Moiré period and the field for one flux quantum per supercell

STATEMENT

Two triangular lattices with lattice constants a and (1+δ)a lie in parallel planes and are rotated against each other by an angle θ. Their local stacking repeats on a third triangular lattice, the moiré lattice, with the period

L = (1+δ)a / √[2(1+δ)(1 − cos θ) + δ²].  (1)

For a pure twist and for a pure mismatch this becomes

L = a/[2 sin(|θ|/2)] for δ = 0,  L = (1+δ)a/δ for θ = 0.  (2)

The primitive cell of the moiré lattice, the supercell, has the area Ω = (√3/2)L². A perpendicular magnetic field puts one flux quantum h/e through this cell when it equals

B₀ = h/(eΩ) = 2h/(√3 e L²).  (3)

B₀ is the smallest positive field at which all magnetic translations of the moiré lattice commute with one another. The areal density of one electron per supercell is

n₀ = 1/Ω = 2/(√3 L²) = eB₀/h.  (4)

It is also the density that fills the lowest Landau level of one electron species at the field B₀.

PREMISES AND CONVENTIONS

P1. Geometry. Both layers are flat, rigid and unbounded. Layer 1 has the Bravais lattice Λ generated by

a₁ = a(1, 0),  a₂ = a(1/2, √3/2).

Layer 2 has the lattice MΛ, where M = (1+δ)R(θ) and R(θ) is the counterclockwise rotation by θ. The layer with the smaller lattice constant is taken as layer 1, so δ ≥ 0, and δ and θ are not both zero. A triangular lattice is unchanged by a rotation through 60°, so every relative orientation of the two lattices is described by an angle with |θ| ≤ 30°, and θ is taken in this range. The lattices share a point at the origin; step 2 removes this restriction.

P2. Registry. The map M carries the point M⁻¹r of layer 1 to the point r of layer 2. The local stacking at r is described by the displacement between these two points,

d(r) = r − M⁻¹r,

and two displacements that differ by a vector of Λ describe the same stacking. At a lattice point r = Mt of layer 2, with t in Λ, one has d = r − t, so d is the offset of that point from the lattice of layer 1.

P3. Electrons. Independent electrons of charge −e, with e > 0, and effective mass m move in the plane with the Hamiltonian

H = (Πx² + Πy²)/(2m) + V(r),  V(r) = U(d(r)).

U is a function of the stacking and therefore has the periodicity of Λ. The arrangement of the atoms within the cells of the two layers enters through U. Spin and valley labels are conserved, and a species means one set of values of these labels.

P4. Field. The field is uniform, points along +z and has the magnitude B. SI units and the symmetric gauge A = (B/2)(−y, x) are used, so the kinetic momentum Π = −iħ∇ + eA has the components

Πx = −iħ∂x − eBy/2,  Πy = −iħ∂y + eBx/2.

The flux quantum is h/e, with h = 2πħ. For vectors in the plane, u × v denotes the number ux vy − uy vx.

The results hold under these four premises, for any mass m and any periodic function U.

DERIVATION

Step 1. The registry map is a rotation combined with a scaling.

By P2, d(r) = Dr with D = 1 − M⁻¹, and M⁻¹ = R(−θ)/(1+δ). With matrices written row by row,

(1+δ)D = [[1 + δ − cos θ, −sin θ], [sin θ, 1 + δ − cos θ]].

The diagonal entries are equal and the off-diagonal entries are opposite, so this matrix has the form sR(χ), with

s cos χ = 1 + δ − cos θ,  s sin χ = sin θ.

Squaring and adding these two equations gives

s² = (1+δ)² − 2(1+δ)cos θ + 1.

Since (1+δ)² + 1 = δ² + 2(1+δ), and 1 − cos θ = 2 sin²(θ/2),

s² = δ² + 2(1+δ)(1 − cos θ) = δ² + 4(1+δ) sin²(θ/2).  (5)

Both terms are non-negative, and by P1 they do not vanish together. Hence s > 0 and D has an inverse:

D = [s/(1+δ)] R(χ),  D⁻¹ = [(1+δ)/s] R(−χ).  (6)

Step 2. The moiré lattice and its period.

A translation by u changes the registry by d(r + u) − d(r) = Du. It leaves the stacking unchanged if and only if Du belongs to Λ. The translations that preserve the stacking therefore form the lattice D⁻¹Λ, with the primitive vectors

L₁ = D⁻¹a₁,  L₂ = D⁻¹a₂.

By (6), these are a₁ and a₂ rotated through the common angle −χ and stretched by the common factor (1+δ)/s. They have equal lengths and enclose 60°, so the moiré lattice is triangular. Its period is L = (1+δ)a/s, which with (5) is equation (1). Its orientation relative to layer 1 is −χ, where tan χ = sin θ/(1 + δ − cos θ).

For δ = 0, equation (5) gives s = 2 sin(|θ|/2), and for θ = 0 it gives s = δ. These are the two cases of (2). The area of the supercell is

Ω = L₁ × L₂ = L² sin 60° = (√3/2)L².  (7)

If layer 2 is shifted by a vector w, the registry becomes

r − M⁻¹(r − w) = D(r + D⁻¹M⁻¹w).

This is the former pattern translated as a whole, so L and Ω do not depend on the shift.

For aligned layers, (2) shows that one period contains 1/δ lattice constants of layer 2 and 1/δ + 1 lattice constants of layer 1. The derivation has not required these numbers to be integers: L is the period of the registry, whether or not the two atomic lattices are commensurate.

Step 3. The potential and its wave vectors.

Because U has the periodicity of Λ, step 2 gives

V(r + u) = V(r) for every vector u of the moiré lattice.  (8)

The same period can be read in reciprocal space. Let b₁ and b₂ be the reciprocal vectors of layer 1, for which bᵢ·aⱼ is 2π when i = j and zero otherwise. Their length is 4π/(√3 a). The corresponding vectors of layer 2 are bᵢ′ = (M⁻¹)ᵀbᵢ = R(θ)bᵢ/(1+δ), where ᵀ denotes the transpose. A Fourier component exp(ibᵢ·d) of U becomes the component exp(igᵢ·r) of V, with

gᵢ = Dᵀbᵢ = bᵢ − bᵢ′.

Since gᵢ·Lⱼ = bᵢ·(DD⁻¹aⱼ) = bᵢ·aⱼ, the differences gᵢ are the reciprocal basis of the moiré lattice. By (6) their length is [s/(1+δ)]·4π/(√3 a) = 4π/(√3 L).

Step 4. Magnetic translations commute with H.

The vector potential depends on position, so a plain translation does not commute with Π. Define instead the unitary magnetic translation

T(u)ψ(r) = exp(iκ u × r) ψ(r + u),  κ = eB/(2ħ).  (9)

The derivative −iħ∂x acting on the phase factor produces −ħκuy = −eBuy/2, and −iħ∂y produces +ħκux = +eBux/2. Therefore

Πx T(u)ψ = exp(iκ u × r) [−iħ∂x − eB(y + uy)/2] ψ(r + u),

Πy T(u)ψ = exp(iκ u × r) [−iħ∂y + eB(x + ux)/2] ψ(r + u).

The square brackets are Πx and Πy at the point r + u, so the right sides equal T(u)Πxψ and T(u)Πyψ. Thus T(u) commutes with the kinetic energy for every u. It also satisfies T(u)[Vψ] = V(r + u)T(u)ψ. By (8), T(u) then commutes with H whenever u belongs to the moiré lattice.

Step 5. The commutation phase and the field B₀.

Applying (9) twice gives

T(u)T(v)ψ(r) = exp(iκ u × r) exp[iκ v × (r + u)] ψ(r + u + v).

With v × u = −u × v, this reads

T(u)T(v) = exp(−iκ u × v) T(u + v).

Exchanging u and v reverses the sign of the exponent and leaves T(u + v) unchanged. Hence

T(u)T(v) = exp[−i(eB/ħ) u × v] T(v)T(u).  (10)

Write T₁ = T(L₁) and T₂ = T(L₂). By (7), equation (10) becomes

T₁T₂ = exp(−2πiφ) T₂T₁,  φ = eBΩ/h.  (11)

The number φ is the flux BΩ through the supercell in units of h/e. The operators T₁ and T₂ commute if and only if φ is an integer. For any two moiré lattice vectors, u × v is an integer multiple of Ω, so by (10) all magnetic translations of the lattice then commute. The smallest positive field with this property has φ = 1:

B₀ = h/(eΩ) = 2h/(√3 e L²).

This proves (3) and gives φ = B/B₀. For carriers of charge +e the phases in (9) to (11) change sign, which leaves B₀ unchanged.

The same algebra fixes the degeneracy at the fractions φ = p/q, with coprime positive integers p and q. Using (11) q times shows that the qth power of T₁ commutes with T₂. These two operators and H have common eigenstates, which are Bloch states of a magnetic cell made of q supercells. If such a state ψ has the T₂ eigenvalue λ, then (11) gives

T₂(T₁ψ) = exp(2πip/q) λ (T₁ψ).

Applying T₁ to ψ a number j = 0, 1, …, q − 1 of times produces states of the same energy with the T₂ eigenvalues λ exp(2πijp/q). These q eigenvalues are distinct because p and q are coprime. At B = (p/q)B₀ the states of each species therefore occur in degenerate sets of q.

Step 6. One electron per cell and the Landau level count.

One electron in each area Ω is the density n₀ = 1/Ω. Equation (7) turns this into 2/(√3 L²), and (3) turns it into eB₀/h. This proves (4). The density n₀ counts electrons of all species together, so it contains no spin or valley factor.

To compare it with a Landau level, set V = 0 and define the magnetic length ℓ = √[ħ/(eB)]. From P4, [Πx, Πy] = −iħeB. The operator

c = ℓ(Πx − iΠy)/(√2 ħ) = −i(ℓ/√2)[∂x − i∂y + (x − iy)/(2ℓ²)]

therefore obeys [c, c†] = 1, and H = (ħeB/m)(c†c + 1/2). The lowest level consists of the states with cψ = 0. Substituting ψ = f exp[−r²/(4ℓ²)] reduces this condition to (∂x − i∂y)f = 0, which says that f is an analytic function of x − iy. The level is thus spanned by

ψₖ = (x − iy)ᵏ exp[−r²/(4ℓ²)] / √[2πℓ²(2ℓ²)ᵏ k!],  k = 0, 1, 2, …

These states are orthogonal by the angular integration. They are normalised because the integral of r²ᵏ exp[−r²/(2ℓ²)] over the plane is 2πℓ²(2ℓ²)ᵏ k!. With ξ = r²/(2ℓ²), the density of the filled level is

Σₖ |ψₖ|² = [1/(2πℓ²)] exp(−ξ) Σₖ ξᵏ/k! = 1/(2πℓ²) = eB/h.  (12)

The level holds eBΩ/h = φ states per supercell for each species. At B = B₀ it holds one state per supercell and its density is n₀, which completes the proof of the statement.

For a density n, the Landau filling factor ν = nh/(eB) and the number of electrons per supercell are consequently related by n/n₀ = νB/B₀. At B₀, equation (12) gives 2πℓ² = Ω, so ℓ/L = √[√3/(4π)] = 0.371 for every mismatch and twist.

Step 7. Dependence on twist and mismatch.

Let Bₐ = 2h/(√3 e a²) be the field for one flux quantum per atomic cell of layer 1. Inserting (1) and (5) into (3) gives

B₀ = Bₐ(a/L)² = Bₐ [δ² + 4(1+δ) sin²(θ/2)]/(1+δ)².  (13)

For δ > 0 this can be referred to the aligned bilayer:

B₀(θ)/B₀(0) = n₀(θ)/n₀(0) = 1 + 4(1+δ) sin²(θ/2)/δ².  (14)

The right side increases with |θ| over the range of P1. At fixed mismatch, alignment therefore gives the longest period, the lowest field B₀ and the lowest density n₀. Field and density reach twice their aligned values at the angle θ₂ given by

sin(θ₂/2) = δ/[2√(1+δ)],  (15)

provided that this angle lies in the range of P1. At θ = 0, equation (13) reduces to B₀ = Bₐδ²/(1+δ)². Its logarithmic derivative at fixed a is

d(ln B₀)/d(ln δ) = 2 − 2δ/(1+δ) = 2/(1+δ).  (16)

NUMERICAL ILLUSTRATION: ALIGNED WSe₂/WS₂

The compiled in-plane lattice constants of the bulk 2H crystals at 300 K, as listed in arXiv:1605.07067, are 3.153 Å for WS₂ and 3.282 Å for WSe₂. The bilayer is modelled as two rigid layers that are assumed to keep these bulk values, and the following numbers belong to this model. WS₂ is layer 1, so a = 3.153 Å and

δ = 3.282/3.153 − 1 = 0.0409,

a mismatch of about 4 percent. For θ = 0, equations (2), (7), (3) and (4) give

L = 8.02 nm,

Ω = 55.7 nm²,

B₀ = 74.2 T,

n₀ = 1.79 × 10¹² cm⁻².

One period spans 25.4 lattice constants of WS₂ and 24.4 of WSe₂, one fewer, as step 2 requires. One flux quantum per atomic cell of WS₂ takes Bₐ = 4.80 × 10⁴ T, and the moiré lattice lowers this field by the factor (L/a)² = 647. The magnetic length at B₀ is 2.98 nm. The fractions φ = 1/2, 1/3 and 1/4, with their degenerate sets of two, three and four states, lie at 37.1 T, 24.7 T and 18.6 T.

By (16), a small relative change of δ produces a relative change of B₀ that is 1.92 times as large. Rounding the mismatch to δ = 0.04 at the same a gives L = 8.20 nm and B₀ = 71.1 T, a field lower by 4.2 percent. With the unrounded mismatch, a twist of 1° away from alignment shortens the period to 7.36 nm and raises B₀ to 88.3 T. By (15), B₀ and n₀ reach twice their aligned values at θ₂ = 2.30°.

The field B₀ rises almost quadratically with the twist, from a minimum of 74.2 T that is set by the mismatch, and crosses twice this value at θ₂. The curves show (13) at fixed a = 3.153 Å, for the bilayer with δ = 0.0409 and for a pure twist with δ = 0. Without a mismatch the rise is nearly the same, but B₀ tends to zero at alignment, where the period grows without bound.

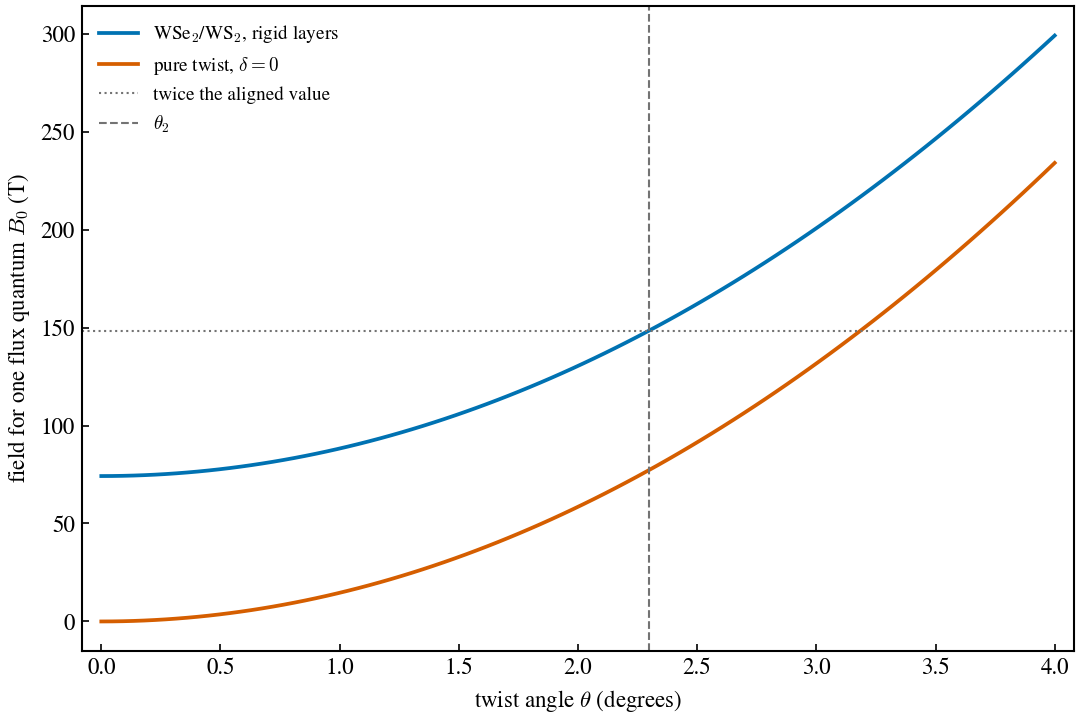

